Edge and corner penalty from image sources

Problem

A voltage regulator block on a thick germanium test die dissipates Q = 0.25 W. Its centre lies at d = 50 µm from one straight side wall (edge position), or at d from each of two walls that meet at a right angle (corner position).

(a) Solve a five-node thermal network that has the mirror symmetry of the two walls.
(b) Insert one wall, then both, and find the heating of the source.
(c) Derive the general statement for the continuous die.
(d) Match the network to the die.
(e) Evaluate the temperature rises, and find the distance at which the penalty falls to 5 % of the interior rise.

Premises

The state is steady, and heat moves by Fourier conduction with a uniform, isotropic conductivity k that does not depend on temperature. The top face z = 0 is adiabatic, and so are the side walls x = 0 and y = 0 where present. The die lies on their positive sides and is unbounded in depth z and in each lateral direction that no wall closes. T denotes the rise above the temperature far from the source.

For germanium, k = 58 W/(m K) (compiled value, Ioffe Institute, temperature not stated). The block is modelled as releasing its power uniformly over a hemispherical surface of assumed radius a = 20 µm, centred on the top face, with a ≤ d. The block temperature is the mean of T over that surface. The block temperatures below belong to this model.

(a) The network without walls

Reflection in x = 0 and y = 0 turns one source position into four. These are the outer nodes: 1 at (d, d), 2 at (−d, d), 3 at (d, −d) and 4 at (−d, −d). A source lying on both walls is its own image and needs a fifth node, the hub.

Each side of the square is a conductance g. Each outer node is joined to the hub by a conductance c, and the hub is joined to the sink at T = 0 by a resistance ρ. With powers Pᵢ fed to the outer nodes and Pₕ to the hub, the heat balances are

Pᵢ = c(Tᵢ − Tₕ) + g Σⱼ (Tᵢ − Tⱼ),
Pₕ + c Σᵢ (Tᵢ − Tₕ) = Tₕ/ρ,

where j runs over the two neighbours of i.

For Pₕ = 0, four patterns of power on nodes (1, 2, 3, 4), each of amplitude P, produce temperatures of the same pattern. In the uniform pattern the hub passes 4P and stands at 4ρP. In the other three the powers sum to zero and the hub stays at zero; each neighbour of opposite sign then adds 2g to the conductance of a node. The ratios Tᵢ/Pᵢ are

pattern (1, 1, 1, 1): A = 1/c + 4ρ,
patterns (1, −1, 1, −1) and (1, 1, −1, −1): B = 1/(c + 2g),
pattern (1, −1, −1, 1): C = 1/(c + 4g).

A power Q at node 1 is Q/4 times the sum of the four patterns. Superposition gives T₁ = QR₀, T₂ = T₃ = QR₁ and T₄ = QR₂, with the self, side and diagonal resistances

R₀ = (A + 2B + C)/4,
R₁ = (A − C)/4,
R₂ = (A − 2B + C)/4. (1)

(b) The network with walls

An adiabatic wall removes the links that cross it. It also divides the hub and its path to the sink lengthwise into equal halves, which doubles the resistance of that path.

With the wall x = 0, nodes 1 and 3 remain, and the hub resistance is 2ρ. The pattern (1, 1) has the ratio 1/c + 4ρ = A, and the pattern (1, −1) has the ratio B. A power Q at node 1 is Q/2 times their sum, so by (1)

T₁ = Q(A + B)/2 = Q(R₀ + R₁). (2)

With both walls, node 1 remains, in series with 1/c and 4ρ:

T₁ = QA = Q(R₀ + 2R₁ + R₂). (3)

Equations (2) and (3) are the image rule. One wall heats the source as much as an equal source at node 2 would in the uncut network. Two walls heat it as much as equal sources at nodes 2, 3 and 4 would.

If Q is fed to the hub instead, no heat enters the outer nodes, and all nodes share the hub temperature. For no wall, one wall and two walls it is

T = Qρ, 2Qρ, 4Qρ. (4)

(c) The continuous die

Without side walls, the power of a point source on the top face crosses each hemisphere of radius r about it, so −2πr²k dT/dr = Q. Integration with T → 0 at infinity gives the interior field

T = Q/(2πkr). (5)

Put the source at distance d from the wall x = 0, and add an image of equal power and equal sign at the mirror point. With r and r′ the distances from source and image,

T = [Q/(2πk)] (1/r + 1/r′). (6)

This field is even in x and in z, so no heat crosses the wall or the top face. The image lies outside the die and adds no power inside it. By the uniqueness theorem for Laplace's equation with prescribed boundary flux and T → 0 at infinity, (6) is the solution. At the source r′ = 2d, so the extra rise is

ΔT(edge) = Q/(4πkd). (7)

For a source at distances d₁ and d₂ from two perpendicular walls, three images make the field even in both x and y. They lie at distances 2d₁, 2d₂ and 2√(d₁² + d₂²), which gives

ΔT(corner) = [Q/(4πk)] [1/d₁ + 1/d₂ + 1/√(d₁² + d₂²)]. (8)

For d₁ = d₂ = d this is (2 + 1/√2) times the edge penalty.

As the source moves onto the edge or into the corner, its images merge with it. At a fixed field point,

T = Q/(πkr) on an edge,
T = 2Q/(πkr) at a corner. (9)

These are twice and four times (5): the same power spreads into the solid angle π or π/2 in place of 2π.

(d) Matching the network to the die

Without walls the block produces the field (5) for r ≥ a and the constant Q/(2πka) for r ≤ a. An image block whose centre is at distance D ≥ 2a therefore acts on the real block as a point source. Its field is even in z, so the mean over the hemisphere equals the mean over the whole sphere. With μ the cosine of the angle from the line of centres, the mean inverse distance is

(1/2) ∫₋₁¹ dμ/√(D² + a² − 2aDμ) = 1/D.

Thus (7) and (8) hold for the block temperature, independently of a, as long as the block does not cross a wall. The resistances of the die without walls are

R₀ = 1/(2πka), R₁ = 1/(4πkd), R₂ = 1/(4√2 πkd). (10)

Inverting (1) gives

A = R₀ + 2R₁ + R₂, B = R₀ − R₂, C = R₀ − 2R₁ + R₂,

and the three network elements follow:

g = (1/C − 1/B)/2, c = 2/B − 1/C, ρ = (A − 1/c)/4. (11)

With these elements, fitted without walls, the penalty QR₁ in (2) is the general result (7). The penalty Q(2R₁ + R₂) in (3) is (8) for equal distances. A hub source reproduces the ratios 1 : 2 : 4 of (9) through (4), on the scale Qρ set by the fit.

(e) Numbers

Equation (10) gives R₀ = 137 K/W, R₁ = 27.4 K/W and R₂ = 19.4 K/W. Hence A = 211 K/W, B = 118 K/W and C = 102 K/W. By (11) the network has 1/g = 1490 K/W, 1/c = 140 K/W and ρ = 17.9 K/W, all positive.

The block temperature rises are:

Interior: network 34.3 K, continuous die 34.3 K.
Edge position: network 41.2 K, continuous die 41.2 K.
Corner position: network 52.9 K, continuous die 52.9 K.

The edge penalty is 6.86 K, or 20 % of the interior rise. The corner penalty is 18.6 K, or 54.1 %.

If the block is centred on the edge or on the corner, and releases the full Q over the part of the hemisphere that remains in the die, (9) at r = a gives 68.6 K and 137 K respectively.

The ratio of penalty to interior rise is a/(2d) at an edge and (2 + 1/√2)a/(2d) at a corner. It does not exceed a fraction f ≤ 1/2 when

d ≥ a/(2f) at an edge,
d ≥ (2 + 1/√2)a/(2f) at a corner.

For f = 5 %, the centre of the block must lie at least 200 µm from a single wall or, when equally far from both walls of a corner, at least 541 µm from each.

Setting the ratio of penalty to interior rise equal to f gives these two distances, and the plot shows that ratio against d for a = 20 µm, starting from d = a, where the block touches the wall. Both penalties fall as 1/d, so on logarithmic axes they are parallel lines, with the corner higher by the factor 2 + 1/√2 = 2.71. The corner line therefore reaches the level f = 5 % at a distance larger by the same factor, 541 µm against 200 µm.

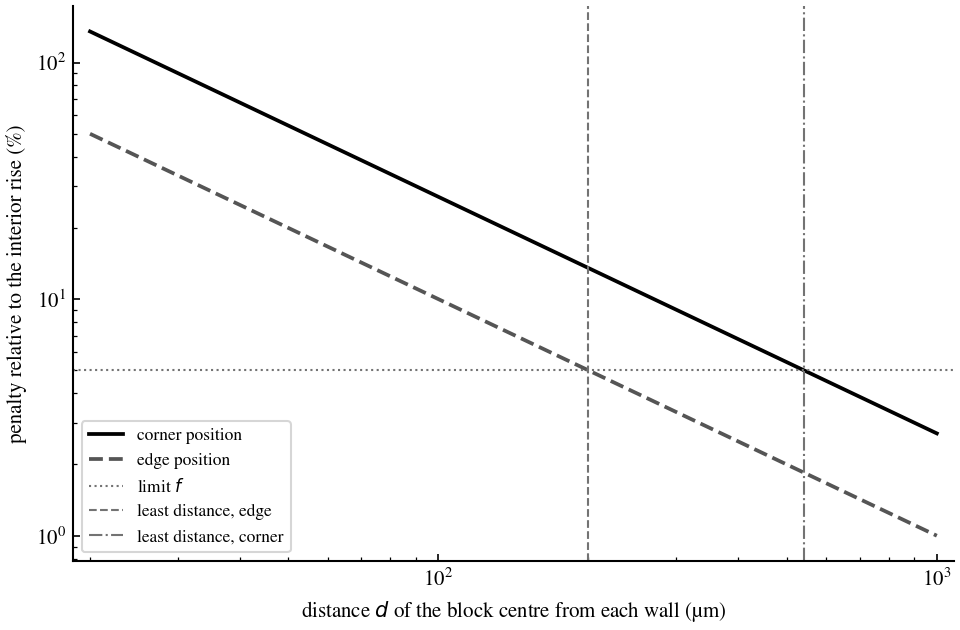

